## The adiabatic Holstein model and its one-dimensional soliton

### Premises and conventions

One carrier moves on an infinite chain of sites $n$. Its amplitude on site $n$ is $\psi_n$, with

$$\sum_n|\psi_n|^2=1 .$$

The premises are as follows.

1. Each site has one orbital, whose energy on the undistorted chain is the zero of energy. Neighbouring orbitals are joined by the matrix element $-t$ with $t>0$. If the matrix element has the opposite sign, the substitution $\psi_n\to(-1)^n\psi_n$ restores this form.
2. Each site has one local coordinate $u_n$ with elastic energy $\tfrac12Ku_n^2$, where $K>0$. Coordinates on different sites are not coupled.
3. The coordinate shifts the orbital energy of its own site by $-Au_n$.
4. The coordinates are classical and static, so their kinetic energy is dropped. This is the adiabatic premise. The temperature is zero, and the state sought is the one of lowest energy.

The energy is then

$$E[\psi,u]=-t\sum_n\left(\psi_{n+1}^*\psi_n+\psi_n^*\psi_{n+1}\right)-A\sum_n u_n|\psi_n|^2+\frac K2\sum_n u_n^2 .$$

The three sums are the band, coupling and elastic energies.

### Eliminating the displacements

For a fixed amplitude, completing the square on each site gives

$$\frac K2u_n^2-Au_n|\psi_n|^2=\frac K2\left(u_n-\frac AK|\psi_n|^2\right)^2-\frac{A^2}{2K}|\psi_n|^4 .$$

The square is smallest when it vanishes, so

$$u_n=\frac AK|\psi_n|^2 .$$

Define the energy

$$E_p=\frac{A^2}{2K}.$$

This is the energy gained by lattice relaxation when the carrier sits on a single site, since then $\sum_n|\psi_n|^4=1$. With the relaxed displacements,

$$E[\psi]=-t\sum_n\left(\psi_{n+1}^*\psi_n+\psi_n^*\psi_{n+1}\right)-E_p\sum_n|\psi_n|^4 .$$

The second term is the sum of two parts. The elastic energy is

$$W=\frac K2\sum_nu_n^2=E_p\sum_n|\psi_n|^4 ,$$

and the coupling energy is

$$C=-A\sum_nu_n|\psi_n|^2=-2E_p\sum_n|\psi_n|^4=-2W .$$

### The discrete nonlinear Schrödinger equation

A minimum of $E[\psi]$ at fixed norm is a stationary point of $E[\psi]-\varepsilon\left(\sum_n|\psi_n|^2-1\right)$, where $\varepsilon$ is a Lagrange multiplier. The derivative with respect to $\psi_n^*$, taken at fixed $\psi_n$, must vanish. Since $|\psi_n|^4=\psi_n^2\psi_n^{*2}$, its derivative is $2|\psi_n|^2\psi_n$, and therefore

$$\varepsilon\psi_n=-t(\psi_{n+1}+\psi_{n-1})-2E_p|\psi_n|^2\psi_n .$$

The last term equals $-Au_n\psi_n$. The multiplier $\varepsilon$ is thus the energy level of the carrier in the frozen, relaxed lattice. It is not the total energy: multiplying by $\psi_n^*$ and summing gives the band energy plus $C$, without the elastic energy. Hence

$$E=\varepsilon+W .$$

### Measuring energies from the band edge

On the undistorted chain, plane waves $e^{iqn}$ have energy $-2t\cos q$, whose minimum is $-2t$. This is the band edge.

The minimum can be sought among real, non-negative amplitudes. Replacing $\psi_n$ by $|\psi_n|$ leaves the quartic term unchanged, and it cannot raise the band energy because

$$\operatorname{Re}\left(\psi_{n+1}^*\psi_n\right)\le|\psi_{n+1}||\psi_n| .$$

For real amplitudes, normalisation gives

$$-2t\sum_n\psi_{n+1}\psi_n=-2t+t\sum_n(\psi_{n+1}-\psi_n)^2 .$$

The last sum, multiplied by $t$, is the kinetic energy $T\ge0$ measured from the band edge. With $\Delta E=E+2t$,

$$\Delta E=t\sum_n(\psi_{n+1}-\psi_n)^2-E_p\sum_n\psi_n^4 .$$

### The continuum functional

Now add a fifth premise: the amplitude varies slowly from site to site. Let $\psi(x)$ be a smooth function with $\psi(n)=\psi_n$, where $x$ is the dimensionless position in units of the site spacing. Differences become derivatives and sums become integrals:

$$\Delta E[\psi]=\int_{-\infty}^{\infty}\left[t\left(\frac{d\psi}{dx}\right)^2-E_p\psi^4\right]dx,\qquad \int_{-\infty}^{\infty}\psi^2\,dx=1 .$$

A change of variable turns this quartic problem into a quadratic one. Take $\psi>0$ for all $x$. An amplitude with zeros can be approached by positive ones, by adding a small Gaussian and renormalising, and the energy changes continuously in this process. The restriction therefore does not change the lowest energy.

Let $\rho=\psi^2$ and let

$$s(x)=\int_{-\infty}^x\rho(x')\,dx'$$

be the probability to the left of $x$. It rises strictly from 0 to 1, so the density can be written as a function $R(s)$ of it. Since $ds=\rho\,dx$,

$$\frac{d\rho}{dx}=\rho\,\frac{dR}{ds},\qquad \left(\frac{d\psi}{dx}\right)^2=\frac{1}{4\rho}\left(\frac{d\rho}{dx}\right)^2=\frac{\rho}{4}\left(\frac{dR}{ds}\right)^2 .$$

The factor $\rho$ combines with $dx$ to give $ds$. In the quartic term, $\psi^4dx=\rho^2dx=R\,ds$. Thus

$$\Delta E=\int_0^1\left[\frac t4\left(\frac{dR}{ds}\right)^2-E_pR\right]ds,\qquad R(0)=R(1)=0 .$$

The end conditions hold because a normalised amplitude of finite kinetic energy vanishes at $x\to\pm\infty$.

### The minimum

Stationarity requires $\tfrac t2R''=-E_p$. The solution that satisfies the end conditions is

$$R_0(s)=\frac{E_p}{t}\,s(1-s).$$

To show that it is the minimum, write $R=R_0+\eta$ with $\eta(0)=\eta(1)=0$. The terms linear in $\eta$ are

$$\frac t2\int_0^1R_0'\eta'\,ds-E_p\int_0^1\eta\,ds=-\int_0^1\left(\frac t2R_0''+E_p\right)\eta\,ds=0 ,$$

where the first integral was integrated by parts. What remains is

$$\Delta E[R_0+\eta]=\Delta E[R_0]+\frac t4\int_0^1\eta'^2\,ds .$$

The added term is non-negative. It vanishes if and only if $\eta$ is constant, and the end conditions make that constant zero. So $R_0$ gives the lowest energy of the continuum functional, not merely a stationary one.

The two integrals at the minimum are

$$T=\frac t4\left(\frac{E_p}{t}\right)^2\int_0^1(1-2s)^2ds=\frac{E_p^2}{12t},$$

$$W=E_p\,\frac{E_p}{t}\int_0^1s(1-s)\,ds=\frac{E_p^2}{6t}.$$

Hence

$$\boxed{\Delta E=T-W=-\frac{E_p^2}{12t}}$$

The minus sign means that the self-trapped state lies below the band edge. In the continuum functional this holds for every $E_p>0$, so there is no threshold coupling.

### The shape of the soliton

Define

$$k=\frac{E_p}{2t}.$$

Then $R_0=2ks(1-s)$, and the definition of $s$ becomes the differential equation

$$\frac{ds}{dx}=2k\,s(1-s).$$

Separating variables and placing the centre, where $s=\tfrac12$, at $x=0$ gives

$$\ln\frac{s}{1-s}=2kx,\qquad s(x)=\frac{1}{1+e^{-2kx}} .$$

Differentiation yields $\rho=\tfrac k2\operatorname{sech}^2(kx)$, so

$$\boxed{\psi(x)=\sqrt{\frac k2}\,\operatorname{sech}(kx)}$$

The choice of centre is free because the continuum functional is unchanged by translations.

The probability of finding the carrier within a distance $w$ of the centre is $s(w)-s(-w)=\tanh(kw)$. Half the probability therefore lies in an interval of length $2\operatorname{artanh}(\tfrac12)/k$. The full width of the density at half its maximum is $2\operatorname{arcosh}(\sqrt2)/k$. Both lengths are proportional to $t/E_p$.

### The level and the energy ratios

In the continuum, $\psi_{n+1}+\psi_{n-1}\to2\psi+\psi''$. With the level written as $\varepsilon=-2t-\delta$, the discrete equation becomes

$$-t\psi''-2E_p\psi^3=-\delta\,\psi .$$

Two derivatives of the soliton give

$$\psi''=k^2\psi-2k^2\operatorname{sech}^2(kx)\,\psi=k^2\psi-4k\psi^3 ,$$

because $\operatorname{sech}^2(kx)=2\psi^2/k$. The cubic terms cancel when $4tk=2E_p$, which is the value of $k$ already found. The linear terms give

$$\boxed{\delta=tk^2=\frac{E_p^2}{4t}}$$

The coupling energy is $C=-2W=-E_p^2/(3t)$. The magnitudes therefore stand in the ratio

$$T:W:\delta:|C|=1:2:3:4 ,$$

in units of $E_p^2/(12t)$. The total energy is $1+2-4=-1$ in the same units, and the level is $1-4=-3$.

A scaling argument gives the same ratios without the explicit profile. Replace the minimising amplitude by $\sqrt\lambda\,\psi(\lambda x)$, which keeps the norm. Its energy is $\lambda^2T-\lambda W$. This must be stationary at $\lambda=1$, so $W=2T$. With $C=-2W$ and $-\delta=T+C$, the ratios follow.

The difference between $\delta$ and $|\Delta E|$ has a direct meaning. Suppose that the carrier is moved to the band edge while the displacements stay frozen. The energy afterwards, measured from the band edge, is the elastic energy $W$. The cost is $W-\Delta E=\delta$, which is three times the binding energy $|\Delta E|$. If the lattice then relaxes to $u_n=0$, it gives back $W$.

### The condition for the continuum step

The soliton varies over a length $1/k$, so the fifth premise requires $k\ll1$, or $E_p\ll2t$. The first correction to the kinetic energy follows from the expansion

$$2t\left[1-\int\psi(x)\psi(x+1)\,dx\right]=t\int\psi'^2dx-\frac{t}{12}\int\psi''^2dx+\dots$$

For the soliton, $\int\psi'^2dx=k^2/3$ and $\int\psi''^2dx=7k^4/15$. The second term therefore lowers the kinetic energy by the fraction $7k^2/60$ to leading order.

### Illustration: a polythiophene chain

Model a semiconducting polythiophene chain by one orbital and one local coordinate per ring. The hopping between rings is assumed to be $t=$ 0.7 eV, and the relaxation energy of a carrier on one ring is assumed to be $E_p=$ 0.3 eV. The results belong to this model chain.

The inverse length is

$$k=\frac{E_p}{2t}=\text{0.214} .$$

The fractional correction $7k^2/60$ is 0.0054. The density has a full width at half maximum of 8.23 rings, and half the probability lies within 5.13 rings. The central ring carries the probability $k/2=$ 0.107. Its displacement is the same fraction of the value $A/K$ that it would have with the carrier on that ring alone.

| Quantity | Formula | Value (meV) |
|---|---|---|
| Kinetic energy $T$ | $E_p^2/(12t)$ | 10.7 |
| Elastic energy $W$ | $E_p^2/(6t)$ | 21.4 |
| Level depth $\delta$ | $E_p^2/(4t)$ | 32.1 |
| Coupling energy $C$ | $-E_p^2/(3t)$ | −42.9 |
| Total energy $\Delta E$ | $-E_p^2/(12t)$ | −10.7 |

Two calculations on the discrete chain test these values. First, the soliton amplitudes at integer $n$, normalised on the lattice, are inserted into the discrete energy. The result is $\Delta E=$ −10.8 meV. By the variational principle, the lowest energy of the discrete model is no higher than this. Second, the carrier Hamiltonian of an open chain of 161 rings is diagonalised with the displacements frozen in the soliton pattern. Its lowest level lies 32.2 meV below $-2t$, which agrees with $\delta$ to within one percent.

A carrier confined to one ring has energy $-E_p$, which lies $2t-E_p=$ 1.10 eV above the band edge. For these parameters the extended soliton is therefore lower in energy than the single-ring state, with a binding energy of 10.7 meV.

The continuum energy $-E_p^2/(12t)$ stays close to the discrete energy of the soliton amplitudes at small $E_p$, but lies clearly above it at large $E_p$, where the discrete energy approaches that of a carrier on one ring. The three energies are plotted against $E_p$ at fixed $t=$ 0.7 eV, with $k=E_p/(2t)$ and the amplitudes normalised on the lattice for each $E_p$. The vertical line marks the model chain, at $E_p=$ 0.3 eV, where the two soliton energies nearly coincide.

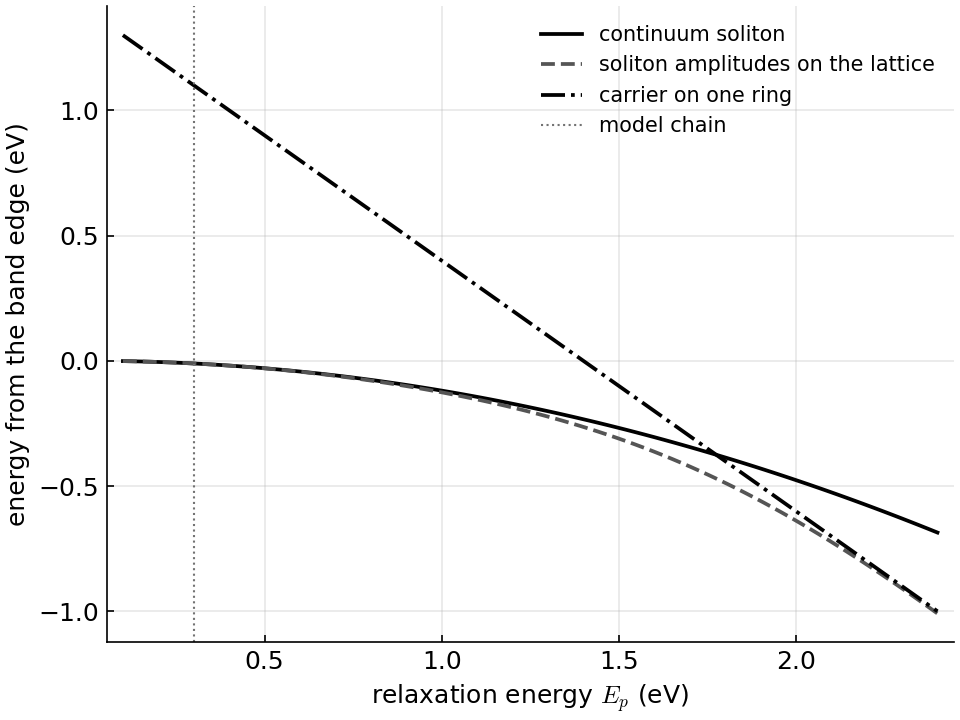

